\section*{Premises and conventions}

A triatomic molecule ABC absorbs one photon of wavelength $\lambda$ and breaks into an atom A and a diatomic fragment BC. The atomic masses are $m_A$, $m_B$, $m_C$, with the sums $m_{BC}=m_B+m_C$ and $M=m_A+m_{BC}$. The reduced masses are
\begin{equation}
\mu_{A,B}=\frac{m_Am_B}{m_A+m_B},\qquad
\mu_{B,C}=\frac{m_Bm_C}{m_{BC}},\qquad
\mu_{A,BC}=\frac{m_Am_{BC}}{M}.
\label{eq:masses}
\end{equation}
The impulsive model rests on four premises.
\begin{enumerate}
\item The nuclei move nonrelativistically and, except for the vibration in Problem 6, classically. They are at rest before the absorption. The momentum and angular momentum of the photon and of the electrons are set to zero.
\item The fragments are formed in their electronic ground states, and the energy available for their motion is
\begin{equation}
E_{\mathrm{avl}}=\frac{hc}{\lambda}-D>0 .
\label{eq:avl}
\end{equation}
Here $D$ is the energy that takes the initial molecule to separated fragments at rest in their lowest levels. Zero-point energies are thus contained in $D$.
\item All of $E_{\mathrm{avl}}$ is released by a repulsion between A and B directed along the line A--B. The time integral of this force, the impulse, has magnitude $p$. Except in Problem 5, the force is so brief that the positions do not change while it acts. Afterwards A and BC exert no force on each other.
\item The B--C bond has a potential $U(r)$ with its minimum $U(r_0)=0$. It has the length $r_0$ when the repulsion sets in, and it remains bound.
\end{enumerate}

The bond angle $\chi$ is the angle at B between the two bonds, so that $\chi=\pi$ is the linear molecule. The unit vector $\mathbf u$ points from A to B and the unit vector $\mathbf n$ from C to B; the angle between them is $\chi$. A unit vector $\mathbf s$ in the molecular plane, perpendicular to $\mathbf n$, is chosen so that
\begin{equation}
\mathbf u=\mathbf n\cos\chi+\mathbf s\sin\chi ,\qquad \mathbf z=\mathbf n\times\mathbf s .
\label{eq:u}
\end{equation}
The fractions of $E_{\mathrm{avl}}$ in translation, rotation and vibration are written $f_{\mathrm{trans}}$, $f_{\mathrm{rot}}$ and $f_{\mathrm{vib}}$.

\section*{Problem 1. Separating the motions of the fragments}

The atoms have positions $\mathbf x_i$ and momenta $\mathbf p_i$ with zero total momentum. Let $\mathbf X$ be the centre of mass of BC, and put $\mathbf R=\mathbf X-\mathbf x_A$, $\mathbf r=\mathbf x_B-\mathbf x_C$ and $\gamma=m_C/m_{BC}$.

(a) Express the kinetic energy and the angular momentum through $\mathbf P=\mu_{A,BC}\dot{\mathbf R}$ and $\mathbf q=\mu_{B,C}\dot{\mathbf r}$.

(b) Define translational, rotational and vibrational energies that stay constant after the impulse, and evaluate them at $r=r_0$.

\subsection*{Solution}

(a) Since $\mathbf p_A=-(\mathbf p_B+\mathbf p_C)$, the relative velocities are $\dot{\mathbf R}=(\mathbf p_B+\mathbf p_C)(1/m_{BC}+1/m_A)$ and $\dot{\mathbf r}=\mathbf p_B/m_B-\mathbf p_C/m_C$. Multiplication by the reduced masses gives
\begin{equation}
\mathbf P=\mathbf p_B+\mathbf p_C=-\mathbf p_A,\qquad
\mathbf q=\gamma\,\mathbf p_B-(1-\gamma)\,\mathbf p_C .
\label{eq:Pq}
\end{equation}
The inverse relations are $\mathbf p_B=(1-\gamma)\mathbf P+\mathbf q$ and $\mathbf p_C=\gamma\mathbf P-\mathbf q$. In the sum $\sum_i\mathbf p_i^2/2m_i$, atom B contributes the cross term $+\mathbf P\cdot\mathbf q/m_{BC}$ and atom C the cross term $-\mathbf P\cdot\mathbf q/m_{BC}$. They cancel, which leaves
\begin{equation}
T=\frac{\mathbf P^2}{2\mu_{A,BC}}+\frac{\mathbf q^2}{2\mu_{B,C}} .
\label{eq:T}
\end{equation}
The positions are $\mathbf x_A=\mathbf X-\mathbf R$, $\mathbf x_B=\mathbf X+\gamma\mathbf r$ and $\mathbf x_C=\mathbf X-(1-\gamma)\mathbf r$. In the angular momentum the terms in $\mathbf X$ multiply the vanishing total momentum, so that
\begin{equation}
\sum_i\mathbf x_i\times\mathbf p_i=\mathbf L+\mathbf j,\qquad
\mathbf L=\mathbf R\times\mathbf P,\qquad \mathbf j=\mathbf r\times\mathbf q .
\label{eq:Lj}
\end{equation}
Here $\mathbf L$ belongs to the orbital motion of the two fragments and $\mathbf j$ to the rotation of BC.

(b) After the impulse no force acts between the fragments, and the force within BC is central. Hence $\mathbf P$, $\mathbf j$ and the internal energy $E_{\mathrm{int}}=\mathbf q^2/2\mu_{B,C}+U(r)$ are conserved. We adopt the definitions
\begin{equation}
E_{\mathrm{trans}}=\frac{\mathbf P^2}{2\mu_{A,BC}},\qquad
E_{\mathrm{rot}}=\frac{j^2}{2\mu_{B,C}r_0^2},\qquad
E_{\mathrm{vib}}=E_{\mathrm{int}}-E_{\mathrm{rot}} .
\label{eq:defs}
\end{equation}
With the moment of inertia taken at $r_0$, all three are constants of the motion and can be evaluated immediately after the impulse. At that instant $\mathbf r=r_0\mathbf n$ and $U=0$. Writing $\mathbf q=q_n\mathbf n+q_s\mathbf s$, we have $\mathbf j=r_0q_s\mathbf z$ and
\begin{equation}
E_{\mathrm{rot}}=\frac{q_s^2}{2\mu_{B,C}},\qquad
E_{\mathrm{vib}}=\frac{q_n^2}{2\mu_{B,C}} .
\label{eq:split}
\end{equation}
The partitioning is therefore known once $\mathbf P$ and $\mathbf q$ are known.

\section*{Problem 2. The soft model: translation}

In the soft model the B--C force stays finite while the duration of the repulsion tends to zero. Find $p$, the translational fraction and the internal fraction.

\subsection*{Solution}

A finite force transmits no impulse in a vanishing time, so C remains at rest. Immediately after the repulsion,
\begin{equation}
\mathbf p_A=-p\,\mathbf u,\qquad \mathbf p_B=p\,\mathbf u,\qquad \mathbf p_C=0 .
\label{eq:softp}
\end{equation}
The kinetic energy of A and B must equal the available energy:
\begin{equation}
E_{\mathrm{avl}}=\frac{p^2}{2m_A}+\frac{p^2}{2m_B}=\frac{p^2}{2\mu_{A,B}},\qquad
p_{\mathrm{soft}}=\sqrt{2\mu_{A,B}E_{\mathrm{avl}}} .
\label{eq:softE}
\end{equation}
Equation \eqref{eq:Pq} gives $\mathbf P=p\,\mathbf u$ and $\mathbf q=\gamma p\,\mathbf u$. The same momentum $p$ thus enters the total energy with the mass $\mu_{A,B}$ and the translational energy with the mass $\mu_{A,BC}$. The ratio of the two energies is
\begin{equation}
f_{\mathrm{trans}}^{\mathrm{soft}}=\frac{\mu_{A,B}}{\mu_{A,BC}}
=\frac{m_BM}{(m_A+m_B)(m_B+m_C)} .
\label{eq:softtrans}
\end{equation}
The internal energy follows from $\mathbf q$:
\begin{equation}
E_{\mathrm{int}}=\frac{\gamma^2p^2}{2\mu_{B,C}}=\kappa\,\frac{p^2}{2\mu_{A,BC}},\qquad
\kappa\equiv\frac{\gamma^2\mu_{A,BC}}{\mu_{B,C}}=\frac{m_Am_C}{m_BM} .
\label{eq:kappa}
\end{equation}
The identity $m_BM+m_Am_C=(m_A+m_B)(m_B+m_C)$ shows that $1+\kappa=\mu_{A,BC}/\mu_{A,B}$. The translational fraction is therefore $1/(1+\kappa)$ and the internal fraction is $\kappa/(1+\kappa)$, and they add to one.

Neither fraction depends on the bond angle or on the available energy. Translation takes the larger share for $\kappa<1$, and internal motion takes the larger share for $\kappa>1$.

\section*{Problem 3. The soft model: rotation and vibration}

(a) Divide the internal energy between rotation and vibration.

(b) Find the angular momentum of BC and verify that the total angular momentum remains zero.

\subsection*{Solution}

(a) By \eqref{eq:u}, the components of $\mathbf q=\gamma p\,\mathbf u$ are $q_n=\gamma p\cos\chi$ along the bond and $q_s=\gamma p\sin\chi$ across it. For an obtuse angle $q_n$ is negative, so the bond begins by contracting. Equation \eqref{eq:split} assigns the part $\sin^2\chi$ of the internal energy to rotation and the part $\cos^2\chi$ to vibration:
\begin{equation}
\begin{aligned}
f_{\mathrm{rot}}^{\mathrm{soft}}&=\left(1-\frac{\mu_{A,B}}{\mu_{A,BC}}\right)\sin^2\chi=\frac{\kappa\sin^2\chi}{1+\kappa},\\
f_{\mathrm{vib}}^{\mathrm{soft}}&=\left(1-\frac{\mu_{A,B}}{\mu_{A,BC}}\right)\cos^2\chi=\frac{\kappa\cos^2\chi}{1+\kappa}.
\end{aligned}
\label{eq:softint}
\end{equation}
A linear molecule yields no rotation. At $\chi=\pi/2$ the whole internal energy is rotational in the sense of \eqref{eq:defs}.

(b) The angular momentum of the fragment is
\begin{equation}
\mathbf j=\gamma r_0\,p\sin\chi\;\mathbf z .
\label{eq:j}
\end{equation}
The factor $\gamma r_0$ is the distance of B from the centre of mass of BC, and $\gamma r_0\sin\chi$ is the lever arm of the impulse about that point. If $d$ is the A--B distance, then $\mathbf R=d\,\mathbf u-\gamma r_0\mathbf n$, and
\begin{equation}
\mathbf L=(d\,\mathbf u-\gamma r_0\mathbf n)\times p\,\mathbf u=-\gamma r_0\,p\sin\chi\;\mathbf z=-\mathbf j .
\label{eq:L}
\end{equation}
The orbital angular momentum cancels that of the fragment for every value of $d$.

\section*{Problem 4. The rigid model}

In the rigid model the B--C distance is constrained to $r_0$, so the bond can transmit an impulse along its own direction during the repulsion.

(a) Find this impulse and the energy fractions.

(b) Relate the fractions to those of the soft model.

\subsection*{Solution}

(a) Let the bond give the impulse $K\mathbf n$ to B and $-K\mathbf n$ to C. Then
\begin{equation}
\mathbf p_A=-p\,\mathbf u,\qquad \mathbf p_B=p\,\mathbf u+K\mathbf n,\qquad \mathbf p_C=-K\mathbf n ,
\label{eq:rigidp}
\end{equation}
and \eqref{eq:Pq} gives $\mathbf P=p\,\mathbf u$ and $\mathbf q=\gamma p\,\mathbf u+K\mathbf n$. A constant bond length requires $q_n=0$, so that
\begin{equation}
K=-\gamma p\cos\chi,\qquad \mathbf q=\gamma p\sin\chi\;\mathbf s .
\label{eq:K}
\end{equation}
The constraint leaves $\mathbf P$ and $q_s$ unchanged as functions of $p$. Equations \eqref{eq:j} and \eqref{eq:L} therefore still hold, and $E_{\mathrm{rot}}=\kappa\sin^2\chi\,E_{\mathrm{trans}}$ as before. The vibrational energy is now zero, and $p$ has to be determined from the new energy balance,
\begin{equation}
E_{\mathrm{avl}}=\frac{p^2}{2\mu_{A,BC}}\left(1+\kappa\sin^2\chi\right).
\label{eq:rigidE}
\end{equation}
Dividing each term by the sum and inserting $\kappa$ from \eqref{eq:kappa} gives
\begin{equation}
\begin{aligned}
f_{\mathrm{trans}}^{\mathrm{rigid}}&=\frac{1}{1+\kappa\sin^2\chi}=\frac{m_BM}{m_BM+m_Am_C\sin^2\chi},\\
f_{\mathrm{rot}}^{\mathrm{rigid}}&=\frac{\kappa\sin^2\chi}{1+\kappa\sin^2\chi}=\frac{m_Am_C\sin^2\chi}{m_BM+m_Am_C\sin^2\chi}.
\end{aligned}
\label{eq:rigid}
\end{equation}

(b) Equation \eqref{eq:softint} gives $1-f_{\mathrm{vib}}^{\mathrm{soft}}=(1+\kappa\sin^2\chi)/(1+\kappa)$. Consequently
\begin{equation}
f_{\mathrm{trans}}^{\mathrm{rigid}}=\frac{f_{\mathrm{trans}}^{\mathrm{soft}}}{1-f_{\mathrm{vib}}^{\mathrm{soft}}},\qquad
f_{\mathrm{rot}}^{\mathrm{rigid}}=\frac{f_{\mathrm{rot}}^{\mathrm{soft}}}{1-f_{\mathrm{vib}}^{\mathrm{soft}}},\qquad
\frac{p_{\mathrm{rigid}}}{p_{\mathrm{soft}}}=\frac{1}{\sqrt{1-f_{\mathrm{vib}}^{\mathrm{soft}}}} .
\label{eq:compare}
\end{equation}
The energy that the soft model puts into vibration is shared by the rigid model between translation and rotation, in the ratio these two already have. The two sets of fractions coincide at $\chi=\pi/2$, where $K=0$. For a linear molecule the rigid model puts all the available energy into translation.

\section*{Problem 5. A force of finite duration}

Let the repulsion be a prescribed pulse $F(t)\ge0$ with $\int F\,dt=p$, and let the bond be harmonic, $U=\tfrac12\mu_{B,C}\omega^2\xi^2$ with $\xi=r-r_0$. Linearise the motion during the pulse: hold $\mathbf u$, $\mathbf n$ and $\mathbf s$ fixed, keep the lever arm at its initial value and omit the centrifugal force. Find the fractions, and recover the two models as limits for a Gaussian pulse.

\subsection*{Solution}

The force on B is $F\mathbf u-U'\mathbf n$ and the force on C is $U'\mathbf n$. Differentiation of \eqref{eq:Pq} gives
\begin{equation}
\dot{\mathbf P}=F\mathbf u,\qquad
\dot q_s=\gamma F\sin\chi,\qquad
\dot q_n=\gamma F\cos\chi-\mu_{B,C}\,\omega^2\xi ,
\label{eq:eom}
\end{equation}
with $q_n=\mu_{B,C}\dot\xi$. The first two equations integrate to $\mathbf P=p\,\mathbf u$ and $q_s=\gamma p\sin\chi$ for any shape of the pulse.

For the third, introduce $a=q_n+i\mu_{B,C}\,\omega\xi$. The energy of the oscillator is $|a|^2/2\mu_{B,C}$, and $a$ obeys $\dot a=i\omega a+\gamma F\cos\chi$. The solution that vanishes before the pulse is
\begin{equation}
a(t)=\gamma\cos\chi\;e^{i\omega t}\int_{-\infty}^{t}F(t')\,e^{-i\omega t'}\,dt' .
\label{eq:a}
\end{equation}
After the pulse the vibrational energy is therefore
\begin{equation}
E_{\mathrm{vib}}=\frac{p^2}{2\mu_{A,BC}}\,\kappa S\cos^2\chi,\qquad
S=\frac{1}{p^2}\left|\int_{-\infty}^{\infty}F(t)\,e^{-i\omega t}\,dt\right|^2 .
\label{eq:S}
\end{equation}
Because $F\ge0$, the modulus of the integral cannot exceed $p$, and $0\le S\le1$. Requiring the three energies to add to $E_{\mathrm{avl}}$ fixes the impulse,
\begin{equation}
p=\sqrt{\frac{2\mu_{A,BC}E_{\mathrm{avl}}}{Z}},\qquad
Z=1+\kappa\sin^2\chi+\kappa S\cos^2\chi ,
\label{eq:Z}
\end{equation}
and the fractions are
\begin{equation}
f_{\mathrm{trans}}=\frac1Z,\qquad
f_{\mathrm{rot}}=\frac{\kappa\sin^2\chi}{Z},\qquad
f_{\mathrm{vib}}=\frac{\kappa S\cos^2\chi}{Z} .
\label{eq:general}
\end{equation}
The value $S=1$ reproduces \eqref{eq:softtrans} and \eqref{eq:softint}, and $S=0$ reproduces \eqref{eq:rigid}. Since $Z\ge1+\kappa\sin^2\chi$, the rotational fraction obeys
\begin{equation}
f_{\mathrm{rot}}\le\frac{\kappa\sin^2\chi}{1+\kappa\sin^2\chi}\le\frac{\kappa}{1+\kappa} .
\label{eq:bound}
\end{equation}

For a Gaussian pulse of width $\tau$, the Fourier integral in \eqref{eq:S} equals $p\,e^{-\omega^2\tau^2/2}$:
\begin{equation}
F(t)=\frac{p}{\sqrt{2\pi}\,\tau}\,e^{-t^2/2\tau^2},\qquad S=e^{-\omega^2\tau^2} .
\label{eq:gauss}
\end{equation}
The soft model is thus the limit $\omega\tau\ll1$ and the rigid model the limit $\omega\tau\gg1$. The angular velocity of the bond rises during the pulse to $\Omega=j/\mu_{B,C}r_0^2$, so holding $\mathbf n$ fixed presupposes $\Omega\tau\ll1$. Within this premise the rigid limit requires $1/\omega\ll\tau\ll1/\Omega$.

\section*{Problem 6. The vibrational wavepacket after a sudden impulse}

Treat the B--C vibration as a quantum harmonic oscillator with Hamiltonian $H_0$, uncoupled from the rotation and initially in its ground state $\psi_0$. Keep the impulse as a classical parameter with the value $p_{\mathrm{soft}}$. Find the wavepacket after the impulse, its mean energy and the populations of the levels $v$.

\subsection*{Solution}

The driving force in \eqref{eq:eom} corresponds to $H(t)=H_0-\gamma F(t)\,\xi\cos\chi$. As the duration of the pulse tends to zero, $H_0$ drops out of the propagator across the pulse, and the driving term leaves a phase factor:
\begin{equation}
\psi(\xi,0^+)=e^{iq_0\xi/\hbar}\,\psi_0(\xi),\qquad q_0=\gamma p_{\mathrm{soft}}\cos\chi .
\label{eq:kick}
\end{equation}
This factor preserves the probability density in $\xi$ and shifts the momentum by $q_0$. The mean potential energy is unchanged. The mean momentum in $\psi_0$ is zero, so the mean square momentum rises by $q_0^2$, and
\begin{equation}
\langle H_0\rangle-\frac{\hbar\omega}{2}=\frac{q_0^2}{2\mu_{B,C}}=f_{\mathrm{vib}}^{\mathrm{soft}}E_{\mathrm{avl}} .
\label{eq:mean}
\end{equation}
The classical vibrational energy is the mean energy of the wavepacket above the zero-point level. By Ehrenfest's theorem for a harmonic potential, the centre of the packet then moves as $\langle\xi\rangle=(q_0/\mu_{B,C}\,\omega)\sin\omega t$.

For the populations, write $\xi=\sqrt{\hbar/2\mu_{B,C}\,\omega}\,(b+b^\dagger)$ with $[b,b^\dagger]=1$, and put $\eta=q_0/\sqrt{2\mu_{B,C}\hbar\omega}$. Since the commutator is a number, the Baker--Campbell--Hausdorff formula gives
\begin{equation}
e^{i\eta(b+b^\dagger)}|0\rangle=e^{-\eta^2/2}\,e^{i\eta b^\dagger}e^{i\eta b}|0\rangle
=e^{-\eta^2/2}\sum_{v=0}^{\infty}\frac{(i\eta)^v}{\sqrt{v!}}\,|v\rangle .
\label{eq:coherent}
\end{equation}
The populations form a Poisson distribution,
\begin{equation}
W_v=e^{-\bar v}\,\frac{\bar v^{\,v}}{v!},\qquad
\bar v=\eta^2=\frac{f_{\mathrm{vib}}^{\mathrm{soft}}E_{\mathrm{avl}}}{\hbar\omega} .
\label{eq:poisson}
\end{equation}
Because $p$ was given one value for all $v$, this treatment satisfies the energy balance in the mean and not level by level. For $\bar v>0$ it assigns some weight to levels with $v\hbar\omega>E_{\mathrm{avl}}$, which energy conservation closes.

\section*{Problem 7. NO$_2\to$ NO + O at 355 nm}

Take A and C as oxygen atoms of mass 16 amu and B as a nitrogen atom of mass 14 amu. Represent the molecule by a model with the following assumed parameters: dissociation energy $D=3.1$ eV, bond angle $\chi=130^\circ$ at the moment of the impulse, bond length $r_0=1.2$~\AA\ and vibrational quantum $\hbar\omega=0.23$ eV. Results that depend on these values are those of the model.

(a) Find the available energy at $\lambda=355$ nm and the mass parameter $\kappa$.

(b) Find the energy partitioning, the angular momentum of NO and the fragment speeds for the soft model, for a Gaussian pulse of assumed width $\tau=3$ fs, and for the rigid model.

(c) Find the vibrational populations after the sudden impulse.

(d) State which results are independent of the assumed angle, and give the largest rotational energy that any angle allows.

\subsection*{Solution}

(a) The photon energy is 3.493 eV, and \eqref{eq:avl} leaves $E_{\mathrm{avl}}=393$ meV. The reduced masses are $\mu_{A,B}=\mu_{B,C}=7.467$ amu and $\mu_{A,BC}=10.43$ amu. The mass ratios are
\begin{equation}
\gamma=0.5333,\qquad
\kappa=\frac{m_{\mathrm O}^2}{m_{\mathrm N}(m_{\mathrm N}+2m_{\mathrm O})}=0.3975 .
\label{eq:numbers}
\end{equation}

(b) The assumed angle gives $\sin^2\chi=0.587$ and $\cos^2\chi=0.413$. For the Gaussian pulse $\omega\tau=1.05$, and $S$ follows from \eqref{eq:gauss}. Each column of the table uses \eqref{eq:Z} and \eqref{eq:general} with its own value of $S$. The classical angular momentum follows from \eqref{eq:j}, and the speeds in the centre-of-mass frame are $p/m_A$ for O and $p/m_{BC}$ for NO.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Soft & Gaussian pulse & Rigid\\
\hline
$S$ & 1 & 0.333 & 0\\
$Z$ & 1.398 & 1.288 & 1.233\\
$f_{\mathrm{trans}}$ & 0.716 & 0.776 & 0.811\\
$f_{\mathrm{rot}}$ & 0.167 & 0.181 & 0.189\\
$f_{\mathrm{vib}}$ & 0.118 & 0.042 & 0\\
$E_{\mathrm{trans}}$ (meV) & 280.9 & 304.7 & 318.3\\
$E_{\mathrm{rot}}$ (meV) & 65.5 & 71.1 & 74.2\\
$E_{\mathrm{vib}}$ (meV) & 46.1 & 16.7 & 0\\
$j/\hbar$ & 18.4 & 19.1 & 19.5\\
Speed of O (km/s) & 1.49 & 1.55 & 1.58\\
Speed of NO (km/s) & 0.793 & 0.826 & 0.844\\
\hline
\end{tabular}
\end{center}

Translation takes more than half of the available energy in all three columns, and each has the same ratio $E_{\mathrm{rot}}/E_{\mathrm{trans}}=\kappa\sin^2\chi=0.233$. By \eqref{eq:compare}, the speeds and the angular momentum of the rigid model exceed those of the soft model by the factor 1.065. For the Gaussian pulse $\Omega\tau=0.034$, so the bond turns by less than $1/20$ of a radian in the time $\tau$, in keeping with the premise of Problem 5.

The soft and rigid models are compared in the figure through their energy fractions as functions of the bond angle, with $\kappa=0.3975$ held fixed. They coincide at a right angle and separate as the molecule straightens, because the rigid model passes to translation and rotation the growing share that the soft model puts into vibration. The soft translational fraction stays at 0.716, whereas the rigid one rises to one for the linear molecule, where the rotation vanishes in both models.

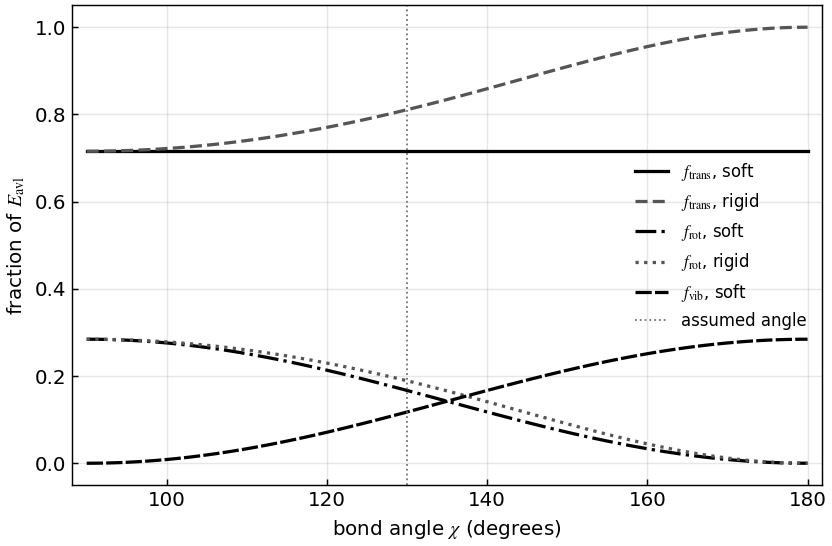

(c) Equation \eqref{eq:poisson} gives $\bar v=0.201$, with the populations $W_0=0.818$ and $W_1=0.164$. In this model $\hbar\omega<E_{\mathrm{avl}}<2\hbar\omega$, so the levels with $v\ge2$ are closed. The treatment with a fixed impulse misplaces the weight $1-W_0-W_1=0.018$ into them.

(d) The soft translational fraction, $1/(1+\kappa)=0.716$, and the soft internal fraction, $\kappa/(1+\kappa)=0.284$, follow from the masses and contain none of the assumed parameters. By \eqref{eq:bound}, the second number is also the upper limit of $f_{\mathrm{rot}}$ for every angle and every pulse of Problem 5, and it is reached at $\chi=\pi/2$. With the assumed $D$ and $r_0$, the NO fragment of the model formed at 355 nm therefore carries at most 112 meV of rotational energy, which corresponds to $j=24.0\,\hbar$.